# Silicon strip interleaver: which way does the cross-port power move when one thing changes?

**Question**

My filter is a silicon strip interleaver with a period of 400 GHz. It has three directional couplers and two delay stages. The first stage has a path difference $\Delta L$, the second has $2\Delta L$ plus an extra phase $\pi$ from a phase shifter, and both extra lengths sit in the same arm. The power couplings are, in order, $1/2$, $3/4$ and $(2-\sqrt3)/4$.

Laser A, at 193.4 THz, sits at a passband centre of the cross port. Laser B, half a period higher, sits at a stopband centre. Starting from the ideal device each time, what happens to A and B in the cross port if I change one of these?

1. The chip warms by 2 K, or by 4 K.
2. Both delays are doubled, the passband is centred on A again, and the chip then warms by 2 K.
3. The coupling per unit length rises by 5 percent in all three couplers.
4. The middle coupler alone becomes 5 percent longer.
5. The phase shifter gives 0.2 rad too much, or loses its $\pi$ altogether.

I would like to see the sign and size by reasoning first, then the numbers.

---

**Answer**

Warming moves the whole comb down in frequency, but the flat top makes A's loss grow as the fourth power of the shift. Coupler and phase-shifter errors act at the band centres as squares. One of them, the common coupler error, leaves B's null intact.

## The response to start from

Take lossless, single-mode guides, couplers independent of frequency over one period, and phases linear in frequency and temperature. Fields vary as $e^{-i\omega t}$, so extra length adds positive phase. A coupler with power coupling $K=\sin^2\theta$ is

$$C(\theta)=\begin{pmatrix}\cos\theta & i\sin\theta\\ i\sin\theta&\cos\theta\end{pmatrix}.$$

The three couplings correspond to $\theta_1=\pi/4$, $\theta_2=\pi/3$ and $\theta_3=\pi/12$. The last follows from $\sin^2(\pi/12)=(1-\cos(\pi/6))/2$.

Light enters guide 1, which contains both extra lengths, and the cross port is guide 2. Let $\phi$ be the phase difference of the first stage, counted from a passband centre modulo $2\pi$, and let $z=e^{i\phi}$. The second stage gives $2\phi+\pi+\delta$, where $\delta$ is the phase-shifter error. Write $c_j=\cos\theta_j$ and $s_j=\sin\theta_j$. Multiplying the matrices gives the cross amplitude $i(P+e^{i\delta}Q)$ with

$$P=c_3(s_1c_2+c_1s_2z),\qquad Q=s_3z^2(s_1s_2-c_1c_2z).$$

For the design angles these become

$$P=\frac{c_3(1+\sqrt3\,z)}{2\sqrt2},\qquad Q=\frac{s_3z^2(\sqrt3-z)}{2\sqrt2}.$$

Since $c_3^2-s_3^2=\sqrt3/2$ and $c_3s_3=1/4$,

$$|P|^2+|Q|^2=\frac12+\frac38\cos\phi,\qquad P^*Q=\frac{3z-z^3}{32}.$$

Adding the interference term $2\,\mathrm{Re}(e^{i\delta}P^*Q)$ and using $3\sin\phi-\sin3\phi=4\sin^3\phi$ gives the cross-port power for unit input:

$$X_\delta(\phi)=\frac12+\frac38\cos\phi+\frac{\cos\delta}{16}(3\cos\phi-\cos3\phi)-\frac{\sin\delta}{4}\sin^3\phi.$$

With the phase shifter set correctly, $\delta=0$ and

$$X_0(\phi)=\frac12+\frac9{16}\cos\phi-\frac1{16}\cos3\phi,\qquad \frac{dX_0}{d\phi}=-\frac34\sin^3\phi.$$

The slope has a triple zero at $\phi=0$ and at $\phi=\pi$. Hence the first three derivatives of $X_0$ vanish at both centres, where the power is 1 and 0. The loss of A is

$$1-X_0=\frac{(1-\cos\phi)^2(2+\cos\phi)}4=\frac3{16}\phi^4+O(\phi^6).$$

Also $X_0(\pi+\phi)=1-X_0(\phi)$, so an equal phase offset gives B a leakage equal to A's loss.

## 1. Warming the chip

**Reasoning.** Warming lengthens the optical path, so $\phi$ grows at fixed frequency. The condition $\phi=0$ is then met at a lower frequency. The two stages gain phase in the ratio 1:2, just as they do under a change of frequency, so with the extra $\pi$ held fixed the spectrum shifts without changing shape. A and B end up on the high-frequency sides of their bands. Twice the warming should cost about 16 times the power while the quartic term dominates.

**Calculation.** Assume a group index $n_g=$ 4.2 and an optical-path coefficient $\gamma=(1/\Delta L)\,d(n_{\rm eff}\Delta L)/dT$ of 190 ppm/K. With period $F$ and laser frequency $\nu_0$,

$$\Delta L=\frac{c}{n_gF},\qquad \phi=\frac{2\pi\nu_0\gamma\,\Delta T}{n_gF},\qquad \delta\nu=-\frac{\nu_0\gamma\,\Delta T}{n_g}.$$

The temperature phase is evaluated at $\nu_0$ for both lasers. The model's delay is $\Delta L=$ 178 µm. For 2 K the comb moves by −17.5 GHz and $\phi$ is 0.275 rad. A loses a fraction 0.00104 of its power, and B leaks by the same fraction.

For 4 K the fraction is 0.0155, a factor of 14.8 more. The factor is below 16 because

$$\int_0^{2\phi}\sin^3t\,dt=2\int_0^\phi\sin^3(2t)\,dt=16\int_0^\phi\sin^3t\cos^3t\,dt,$$

and $\cos t<1$ for $0<t<\phi<\pi/2$.

## 2. Doubling both delays

**Reasoning.** Doubling every path difference doubles its phase gain per kelvin, but it also doubles the phase gain per hertz. The comb's shift in hertz therefore stays the same. The period is halved, so that shift takes up twice as large a share of it. The loss should rise by nearly the same factor of 16.

**Calculation.** The period becomes 200 GHz. The shift for 2 K remains −17.5 GHz, while $\phi$ doubles to 0.550 rad. A's loss becomes 0.0155. This equals the loss of the original device at 4 K, because $\phi$ depends on $\Delta T/F$. A laser at the stopband centre of the new comb, half of the new period above A, leaks by the same amount.

## 3. Strengthening all couplers together

**Reasoning.** A phase difference of $\pi$ reverses the sense of the coupling that precedes it. With $S=\mathrm{diag}(-1,1)$,

$$S\,C(\theta)=C(-\theta)\,S,\qquad C(a)C(b)=C(a+b).$$

At A, the first stage adds no phase and the second adds $\pi$. At B, both stages act as $S$. The cross-port powers are therefore

$$X_A=\sin^2(\theta_1+\theta_2-\theta_3),\qquad X_B=\sin^2(\theta_1-\theta_2+\theta_3).$$

The design makes the first combination $\pi/2$ and the second zero. A common factor changes $\pi/2$, but it leaves zero at zero. A should lose power, while B stays dark.

**Calculation.** Let each angle be the coupling per unit length times the coupler's length, so that all three angles scale by $1+\varepsilon$. Then

$$1-X_A=\sin^2\frac{\pi\varepsilon}{2},\qquad X_B=0.$$

For $\varepsilon$ of 5 percent, A loses 0.00616. Making the couplers weaker by the same percentage gives the same loss, since the expression is even in $\varepsilon$.

## 4. Lengthening the middle coupler alone

**Reasoning.** Now $\theta_2$ changes without its partners. It enters both combinations, with opposite signs, so both miss their targets by the same angle. A must lose as much as B leaks. The angular error is $\pi\varepsilon/3$ instead of $\pi\varepsilon/2$, so A should lose less than in case 3, by a factor of $9/4$ to leading order. B does worse than in case 3, because its null is gone.

**Calculation.**

$$1-X_A=X_B=\sin^2\frac{\pi\varepsilon}{3}.$$

The middle power coupling rises from $3/4$ to 0.794. A loses 0.00274, and B leaks by the same fraction, which is −25.6 dB relative to its input. The ratio of A's losses in cases 3 and 4 is 2.25.

## 5. Disturbing the phase shifter

**Reasoning at the centres.** A already has the full power that a lossless device can deliver, and B has none. A smooth response cannot leave a maximum or a minimum linearly, so small errors of either sign act as $\delta^2$. The size is limited too: at A the two contributions are $P=c_3^2$ and $Q=s_3^2$, and the phase error turns the smaller one, $s_3^2=(2-\sqrt3)/4$.

**Reasoning at the sides.** Away from the centres a linear change is allowed. Positive $\delta$ moves the fringes of the second stage to lower frequency, which suggests a gain on the low-frequency side of the passband and a loss on the high-frequency side.

**Calculation.** At the centres,

$$1-X_A=X_B=\frac14\sin^2\frac\delta2.$$

An excess of 0.2 rad costs A 0.00249 and makes B leak by the same fraction. Losing the whole $\pi$ means $\delta=-\pi$: A falls to $3/4$ and B rises to $1/4$.

For the tilt, compare frequencies 50 GHz below and above A. Both carry 0.942 in the ideal device. With the excess of 0.2 rad, the lower one carries 0.956 and the upper one 0.921. The term $-(\sin\delta/4)\sin^3\phi$ supplies this difference and confirms the expected direction.

The plot below compares the cross-port spectrum of the ideal device, with its period of 400 GHz, with the spectra after warming by 4 K and after loss of the extra $\pi$. Warming slides the curve to lower frequency without changing its shape, and A and B still sit on the flat parts of their bands. Losing the $\pi$ leaves the band centres in place but changes the shape, so that A drops to $3/4$ and B rises to $1/4$.

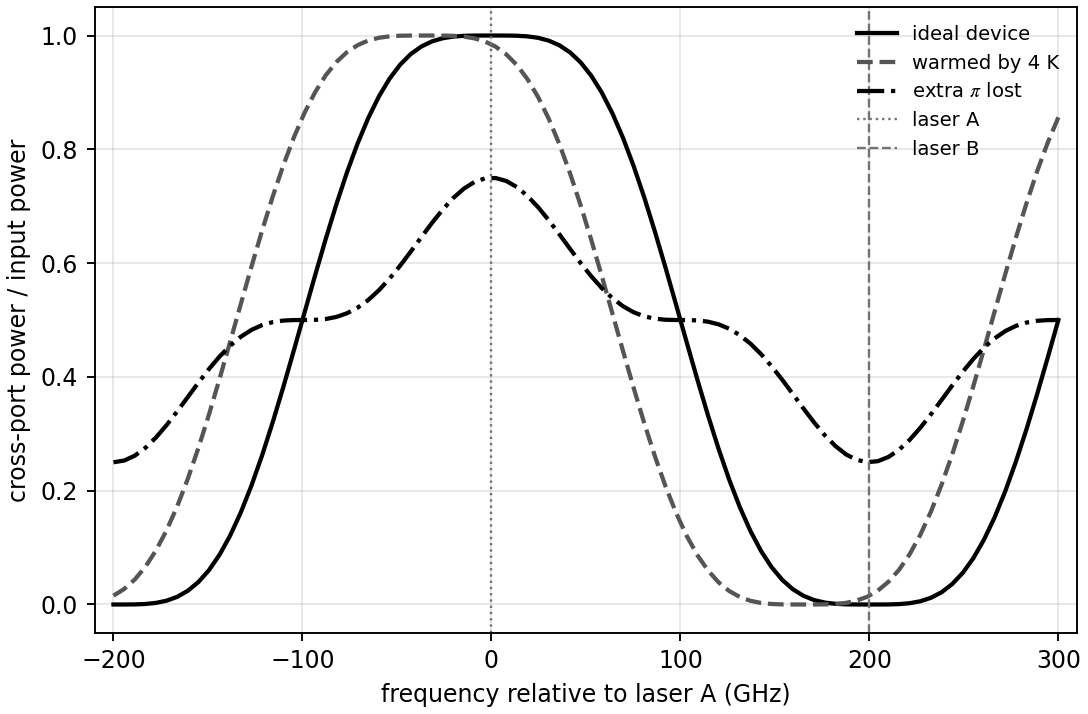

## Summary

| Change | Power lost by A | Leakage of B |
|---|---|---|
| Warming by 2 K | 0.00104 | 0.00104 |
| Warming by 4 K | 0.0155 | 0.0155 |
| Doubled delays, 2 K | 0.0155 | 0.0155 (B at the new stopband centre) |
| All couplers, 5 percent stronger | 0.00616 | 0 |
| Middle coupler, 5 percent longer | 0.00274 | 0.00274 |
| Phase excess of 0.2 rad | 0.00249 | 0.00249 |
| Extra $\pi$ lost | 1/4 | 1/4 |

All entries are fractions of the respective laser's input power. Since the model is lossless, whatever A loses from the cross port appears in the bar port. The warming entries rest on the assumed $n_g$ and $\gamma$; the others follow from the coupler angles and the stated errors.